# Anisotropy from induced moments: a wrong $m^2$ law and its repair

A nonmagnetic host site polarised by $N$ magnetic neighbours loses anisotropy as those neighbours disorder. The first attempt below at this temperature law is **wrong**. Answer each question before reading on.

## Premises

1. The $N$ equivalent 3d neighbours are classical unit vectors $\mathbf s_i$. They induce a host moment proportional to $\bar{\mathbf s}=N^{-1}\sum_i\mathbf s_i$.
2. The host's anisotropy energy is quadratic in that moment, $E=-k(\bar s^z)^2$, with $k>0$ independent of temperature. The model assigns no anisotropy to the 3d sites themselves.
3. The spins are uncorrelated, each with mean-field weight $e^{xu}$. Here $u=\mathbf s_i\cdot\mathbf n$, the magnetisation direction $\mathbf n$ makes an angle $\theta$ with $z$, and $x=h/k_BT$, where $h$ is the exchange energy of a spin aligned with the mean field, taken positive.
4. We work to first order in $k$, so the anisotropy free energy is $\langle E\rangle$ taken with these weights.

The reduced magnetisation and the anisotropy per host site are

$$m=\langle u\rangle=\coth x-\frac1x,\qquad K=\langle E\rangle_{\theta=\pi/2}-\langle E\rangle_{\theta=0}.$$

## The wrong attempt

Expand the square as a sum over pairs of different neighbours:

$$E_{\rm w}=-\frac{k}{N^2}\sum_{i\ne j}s_i^zs_j^z.\tag{W1}$$

Each of the $N(N-1)$ terms factorises, and $\langle s_i^z\rangle=m\cos\theta$. Hence

$$K_{\rm w}=k\left(1-\frac1N\right)m^2,\qquad \frac{K_{\rm w}(T)}{K_{\rm w}(0)}=m^2\quad\text{(wrong)}.\tag{W2}$$

**Predict:** which limits can you check without a thermal average?

## The symptom

At $T=0$ all spins lie along $\mathbf n$. Then $\bar s^z=\cos\theta$, and premise 2 gives $K(0)=k$ for every $N$. The attempt gives $k(1-1/N)$, a shortfall that cancels from the normalised ratio and is hidden there.

For $N=1$ the attempt gives no anisotropy at all, although the energy is then $-k(s_1^z)^2$.

**Predict:** a fraction $1/N$ is missing. Which terms make up that fraction?

## The faulty line

Line (W1) is at fault. The square of a sum of $N$ terms contains $N^2$ products, and $N$ of them pair a neighbour with itself:

$$E=-\frac{k}{N^2}\left[\sum_{i\ne j}s_i^zs_j^z+\sum_i(s_i^z)^2\right].\tag{1}$$

The fixed length of a spin does not fix its $z$ component, so the second sum depends on direction and contributes to $K$.

**Predict:** does a same-neighbour term average to $m^2\cos^2\theta$?

## The mended derivation

It does not, because factorisation needs two independent spins. With $\varphi$ the azimuth about $\mathbf n$,

$$s^z=u\cos\theta+\sqrt{1-u^2}\,\sin\theta\cos\varphi.$$

Averaging over the uniformly distributed $\varphi$ and then over $u$ gives

$$\langle(s^z)^2\rangle=\langle u^2\rangle\cos^2\theta+\frac{1-\langle u^2\rangle}{2}\sin^2\theta=\frac{1-q}{3}+q\cos^2\theta,$$

where $q=(3\langle u^2\rangle-1)/2$. Integration by parts on $-1\le u\le1$ yields $\langle u^2\rangle=1-2m/x$, so

$$q=1-\frac{3m}{x}.$$

Insert these averages into (1) and collect the coefficient of $-\cos^2\theta$, which is $K$:

$$\frac{K(T)}{k}=\left(1-\frac1N\right)m^2+\frac qN.\tag{2}$$

As $T\to0$, both $m$ and $q$ tend to 1. Thus $K(0)=k$, and both symptoms are gone.

**Predict:** which power of $m$ does $q$ follow at low temperature?

For $x\gg1$, dropping $\coth x-1=2/(e^{2x}-1)$ leaves $1/x=1-m$. Therefore

$$q=1-3m(1-m)=m^3+(1-m)^3.$$

Through second order in $1-m$, under premises 1 to 4,

$$\boxed{\frac{K(T)}{K(0)}=\left(1-\frac1N\right)m^2+\frac1N\,m^3.}\tag{3}$$

Distinct neighbours supply the two-ion $m^2$ part, and the same-neighbour terms supply the single-ion $m^3$ part. The effective exponent at $m\to1$ is

$$\frac{d\ln K}{d\ln m}=2\left(1-\frac1N\right)+\frac3N=2+\frac1N.$$

## The size of the error in L1₀ FePt

Take Pt as the host, at the centre of a tetragonal two-atom cell with Fe at the eight corners, so $N=8$. The exponent is 2.125 instead of the attempt's 2, and the attempt's $K(0)$ is 12.5% too low.

The compiled room-temperature lattice constants (Sawada 2023) are $a$ = 2.7268 Å and $c$ = 3.7261 Å, the latter at 0.1 GPa. With one Pt per cell and an assumed $k$ = 1 meV, the model's zero-temperature anisotropy density in this cell is $k/a^2c$ = 5.78 MJ/m³. The attempt gives 5.06 MJ/m³.

**Predict:** does rescaling the attempt to the correct $K(0)$ cure it?

It does not. The rescaled value $km^2$ exceeds (2) by $k(m^2-q)/N$. The table uses the $x$ that solves $m=\coth x-1/x$, and both errors are relative to (2).

| $m$ | $K/k$ from (2) | Law (3) | Rescaled attempt, $m^2$ | Error of rescaled attempt | Error of $K_{\rm w}$ |
|---|---|---|---|---|---|
| 0.9 | 0.8000 | 0.7999 | 0.8100 | +1.25% | -11.4% |
| 0.8 | 0.6250 | 0.6240 | 0.6400 | +2.40% | -10.4% |
| 0.6 | 0.3463 | 0.3420 | 0.3600 | +3.97% | -9.0% |

In each row the unscaled attempt is too low, because it omits the positive contribution $kq/N$. The rescaled attempt is too high, because $q<m^2$: the omitted part has decayed further than the part that was kept.

The two versions of the attempt stay on opposite sides of zero when their errors relative to (2) are plotted against $m$ for $N$ = 8. As $m\to1$ the unscaled attempt becomes 12.5% too low, while the rescaled one is exact only in that limit and drifts upward as soon as the spins disorder. Law (3) leaves zero much more slowly and is only 1.2% too low at $m$ = 0.6, although its error grows at smaller $m$, where $x\gg1$ no longer holds.

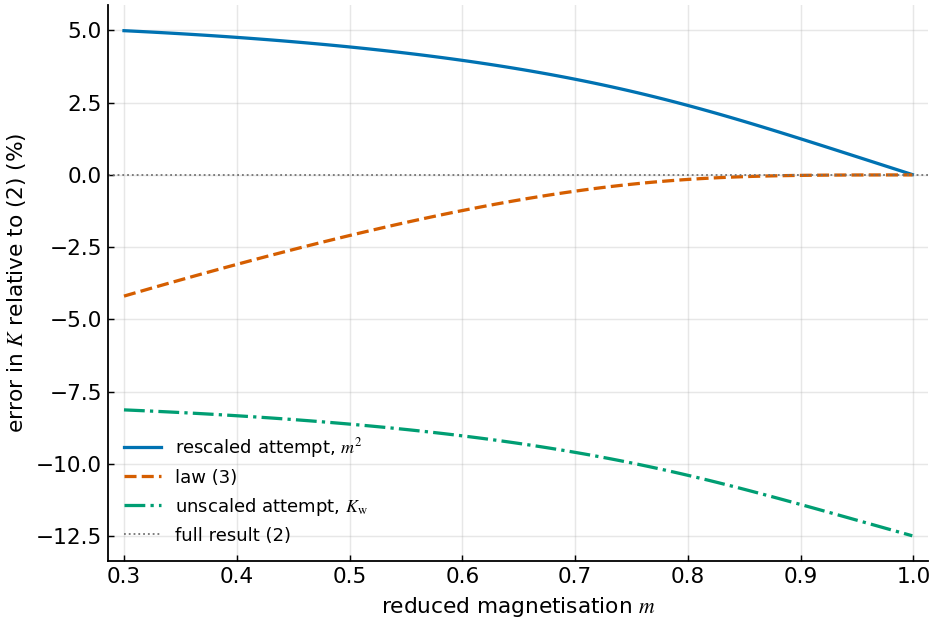

